# Prediction: doubling the mean depth of a copper implant in gold

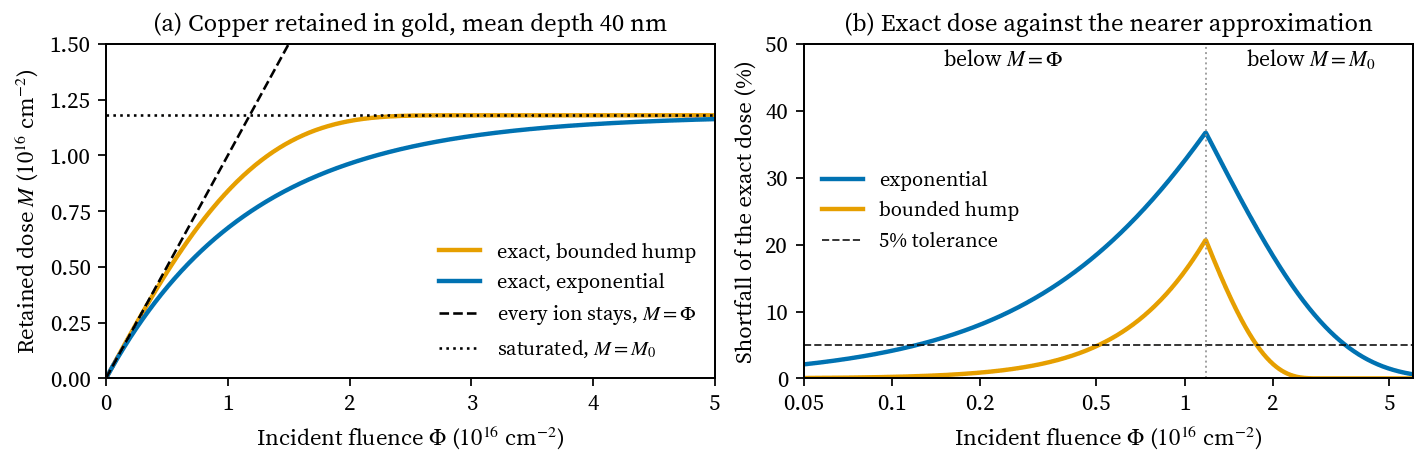

**Purpose.** Choose a mean depth at which an incident fluence of $1\times10^{16}$ cm$^{-2}$ can be booked as the retained dose, with at most 5% lost to sputtering.

**Starting point.** The curves are exact for a model in which every ion enters and stays where it stops until the surface reaches it. The inputs are rough: mean depth $\langle x\rangle = 40$ nm and sputter yield $Y = 20$. In (b), follow the rising orange branch to the 5% line. The crossing lies at too low a fluence for this purpose.

**Prediction.** Double $\langle x\rangle$ by stretching each stopping profile in depth, with $Y$ fixed. Eroding any given fraction of the profile then takes twice the fluence. On the logarithmic axis of (b), both curves should slide right by a factor of two, with their peak heights unchanged. The kink should move to $2.4\times10^{16}$ cm$^{-2}$. In (a), the initial slope stays at one, while the plateau rises to the same $2.4\times10^{16}$ cm$^{-2}$, above the present frame.

**Choice.** The shift carries the orange crossing just past $1\times10^{16}$ cm$^{-2}$, so about 80 nm suffices for the bounded hump. It doesn't for the exponential: its new loss at the working fluence is what the blue curve shows now at $0.5\times10^{16}$ cm$^{-2}$. Bringing the blue crossing to the working fluence takes a factor of about eight, or more than 300 nm. The mean depth alone therefore can't settle the design; the shallow part of the profile must be known too.

**If the energy is what changes.** A higher beam energy may also alter $Y$ and the profile shape. For a fixed shape, the shift depends only on $\langle x\rangle/Y$, so the hump needs about 4 nm per sputtered atom, against 2 nm now. Reflected ions are a separate loss, which for copper on gold could use up the 5% by itself. They can still sputter, so read the curves at the full incident fluence, then multiply the retained dose by the fraction of ions that enters.